## Superexchange through an empty middle dot: the fourth-order truncation

Two electrons occupy the outer dots of a linear triple dot in the charge state (1,0,1). The middle dot is empty, yet tunnelling through it splits the singlet from the triplet. At fourth order in the tunnel couplings the splitting is

$$
J_4=\frac{4t_L^2t_R^2}{D^2}\left[\frac1U+\frac{2}{2D+U_m}\right].
$$

The assumption examined here is that the expansion may stop at this order. The next term follows from the same model in closed form.

### Model and conventions

Each dot $L$, $M$, $R$ has one orbital. The outer levels lie at zero energy and the middle level at $D>0$. Real, spin-conserving couplings $t_L$ and $t_R$ join the middle dot to its neighbours. There is no direct coupling between $L$ and $R$, no magnetic field and no interdot repulsion. Double occupation costs $U>0$ on an outer dot and $U_m\ge 0$ on the middle dot:

$$
\begin{aligned}
H={}&D\,n_M-\sum_\sigma\left(t_L c^\dagger_{L\sigma}c_{M\sigma}+t_R c^\dagger_{R\sigma}c_{M\sigma}+\text{h.c.}\right)\\
&+U\left(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow}\right)+U_m n_{M\uparrow}n_{M\downarrow}.
\end{aligned}
$$

The exchange energy is $J=E_T-E_S$, where $E_T$ and $E_S$ are the triplet and singlet energies that tend to zero with the couplings. A positive $J$ puts the singlet below the triplet. Three abbreviations are used:

$$
W=2D+U_m,\qquad T=t_L^2+t_R^2,\qquad A=\frac1U+\frac2W .
$$

### An energy equation before any expansion

**Triplet.** The orbital part is antisymmetric, so no dot is doubly occupied. The state $LR$ couples to $LM$ with $-t_R$ and to $MR$ with $-t_L$. Both of these states have energy $D$, and they do not couple to each other. Eliminating them gives

$$
E_T=-\frac{T}{D-E_T},\qquad E_T=\frac{D-\sqrt{D^2+4T}}{2}.
$$

**Singlet.** The same three configurations occur with symmetric orbital parts, together with $LL$, $RR$ and $MM$. The additional matrix elements are

$$
\begin{aligned}
\langle LL|H|LM\rangle&=\langle MM|H|LM\rangle=-\sqrt2\,t_L,\\
\langle RR|H|MR\rangle&=\langle MM|H|MR\rangle=-\sqrt2\,t_R .
\end{aligned}
$$

Let $c$ be the amplitude of $LR$, and let $\phi$ be the column of the amplitudes of $LM$ and $MR$. Eliminating the doubly occupied states leaves

$$
\left[D-E_S-K(E_S)\right]\phi=\tau c,\qquad -\tau^{\mathsf T}\phi=E_S\,c,\qquad \tau=\begin{pmatrix}t_R\\t_L\end{pmatrix},
$$

with

$$
K(E)=\begin{pmatrix}
2t_L^2\left(\dfrac1{U-E}+\dfrac1{W-E}\right)&\dfrac{2t_Lt_R}{W-E}\\[2mm]
\dfrac{2t_Lt_R}{W-E}&2t_R^2\left(\dfrac1{U-E}+\dfrac1{W-E}\right)
\end{pmatrix}.
$$

Hence

$$
E_S=-\tau^{\mathsf T}\left[D-E_S-K(E_S)\right]^{-1}\tau .
$$

No power of the couplings has been dropped so far. The matrix $K$ contains all that distinguishes the singlet from the triplet.

### Where the truncation enters

Expand the inverse in powers of $K$. Since $\tau$ is of first order in the couplings and $K$ of second order,

$$
E_S=-\frac{T}{D-E_S}-\frac{Q(E_S)}{(D-E_S)^2}-\frac{P}{(D-E_S)^3}+O(t^8),
$$

where

$$
Q(E)=\tau^{\mathsf T}K(E)\tau=4t_L^2t_R^2\left[\frac1{U-E}+\frac2{W-E}\right]
$$

and, at the order needed,

$$
P=\tau^{\mathsf T}K(0)^2\tau=4t_L^2t_R^2\,T A^2 .
$$

Now subtract the triplet equation. The first terms of the two equations differ by

$$
-\frac{T}{D-E_S}+\frac{T}{D-E_T}=\frac{TJ}{(D-E_S)(D-E_T)},
$$

so that

$$
J\left[1+\frac{T}{(D-E_S)(D-E_T)}\right]=\frac{Q(E_S)}{(D-E_S)^2}+\frac{P}{(D-E_S)^3}+O(t^8).
$$

The fourth-order result takes three steps at this point:

1. It replaces the bracket on the left by 1.
2. It sets $E_S=0$ in every denominator on the right.
3. It drops $P$, the process in which the pair visits doubly occupied states twice before it returns to (1,0,1).

What remains is $J_4=Q(0)/D^2=4t_L^2t_R^2A/D^2$, the formula at the head of the section.

### The first correction

Each of the three steps omits a term of sixth order. To find them, insert the leading shift $E_S=-T/D$. The required expansions are

$$
\frac1{(D-E_S)^2}=\frac1{D^2}\left(1-\frac{2T}{D^2}\right)+O(t^4)
$$

and

$$
Q(E_S)=4t_L^2t_R^2\left[A-\frac TD\left(\frac1{U^2}+\frac2{W^2}\right)\right]+O(t^8).
$$

The bracket on the left contributes a factor $1-T/D^2$. Collecting the sixth-order terms gives

$$
\frac{J_6}{J_4}=-\frac{3T}{D^2}-\frac{T}{DA}\left(\frac1{U^2}+\frac2{W^2}\right)+\frac{TA}{D}.
$$

The last two terms combine, because

$$
A^2-\frac1{U^2}-\frac2{W^2}=\frac4{UW}+\frac2{W^2}=\frac{2(U+2W)}{UW^2},\qquad A=\frac{W+2U}{UW}.
$$

The correction is therefore

$$
\boxed{\;J_6=-J_4\,\frac{t_L^2+t_R^2}{D^2}\,C,\qquad C=3-\frac{2D\,(U+2W)}{W\,(W+2U)}\;}
$$

The energies depend on the couplings through $t_L^2$ and $t_R^2$, because the sign of either coupling can be reversed by changing the signs of orbitals. Within each spin sector the starting level is nondegenerate for $D,U,W>0$, so its energy has a power series in these squares. The term after $J_6$ is thus of eighth order.

**Sign and bounds.** For $U_m\ge0$ one has $2D/W\le1$. For positive $U$ and $W$ one also has $0<(U+2W)/(W+2U)<2$. It follows that

$$
1<C<3 .
$$

The first correction lowers the exchange energy for every $U>0$ and $U_m\ge0$. Its relative size lies between $T/D^2$ and $3T/D^2$. The upper bound is approached when both charging energies become large compared with $D$. In that limit one unit of $C$ comes from the bracket on the left of the equation for $J$, and two units come from the larger energy gap $D+T/D$ to the middle level.

### Size in a GaAs triple dot

Consider a model GaAs triple dot with $t_L=t_R=t$, where $t$ = 20 µeV and $D$ = 200 µeV. The charging energies are assumed to be $U$ = 2 meV and $U_m$ = 1.5 meV. The resulting exchange energies are those of the model.

With these couplings $T/D^2$ = 0.020. The bounds alone place the reduction between 2.0 % and 6.0 %, whatever positive charging energies are chosen. The assumed values give $C$ = 2.79 and

- $J_4$ = 24.8 neV,
- $J_6$ = −1.39 neV,
- $J_4+J_6$ = 23.5 neV.

The correction is −5.59 % of $J_4$. Its parts are as follows.

| Origin | Term in $J_6/J_4$ | Value (%) |
|---|---|---|
| Bracket on the left | $-T/D^2$ | −2 |
| Gap to the middle level | $-2T/D^2$ | −4 |
| Gaps to doubly occupied states | $-(T/DA)(1/U^2+2/W^2)$ | −0.207 |
| Repeated visits to doubly occupied states | $+TA/D$ | 0.621 |

### Comparison with the full model

For equal couplings, $\tau$ is an eigenvector of $K$, and the singlet equation becomes scalar:

$$
E_S=-\frac{2t^2}{D-E_S-2t^2\left[\dfrac1{U-E_S}+\dfrac2{W-E_S}\right]} .
$$

Its root near zero, together with the closed form for $E_T$, gives $J$ without an expansion in $t$. The same value follows from diagonalising the two-electron Hamiltonian. The table keeps $D$, $U$ and $U_m$ fixed and varies $t$.

| $t$ (µeV) | $J_4$ (neV) | $J_4+J_6$ (neV) | $J$ from diagonalisation (neV) |
|---|---|---|---|
| 10 | 1.553 | 1.531 | 1.531 |
| 20 | 24.84 | 23.45 | 23.53 |
| 40 | 397.5 | 308.7 | 326.0 |

At $t$ = 20 µeV, the fourth-order formula exceeds the diagonalised value by 5.56 %. Including $J_6$ reduces the magnitude of the deviation to 0.34 %.

The diagonalised exchange energy drops further below $J_4$ as the coupling grows. The plot shows $J$ and $J_4+J_6$, each divided by $J_4$ at the same $t$, for equal couplings with $D$ = 200 µeV, $U$ = 2 meV and $U_m$ = 1.5 meV held fixed. The sum $J_4+J_6$ follows $J$ closely at small $t$ and falls visibly below it at the largest couplings shown.

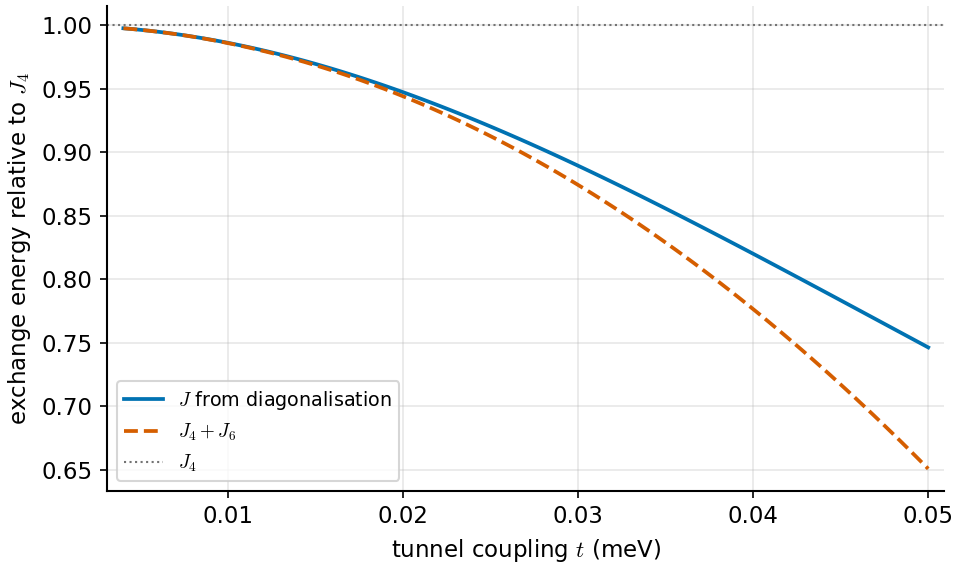

Two consequences follow for the use of $J_4$.

**Choosing the coupling.** Doubling $t$ at fixed $D$, $U$ and $U_m$ multiplies $J_4$ by 16 and $|J_6|/J_4$ by 4. If the first correction is to stay below a fraction $\eta$ of $J_4$, the coupling must satisfy

$$
t<D\sqrt{\frac{\eta}{2C}} .
$$

For $\eta$ = 0.01 the bound is 8.46 µeV in this model.

**Inferring the coupling.** Suppose that $J$, $D$, $U$ and $U_m$ are known and $t$ is obtained by solving $J_4(t)=J$. Since $J_4\propto t^4$, the inferred coupling is $t\,(J/J_4)^{1/4}$, with $J_4$ evaluated at the true $t$. For the middle row of the table this gives 19.7 µeV in place of 20 µeV. The fourth root reduces the relative error of 5.26 % in $J/J_4$ to 1.34 % in the coupling.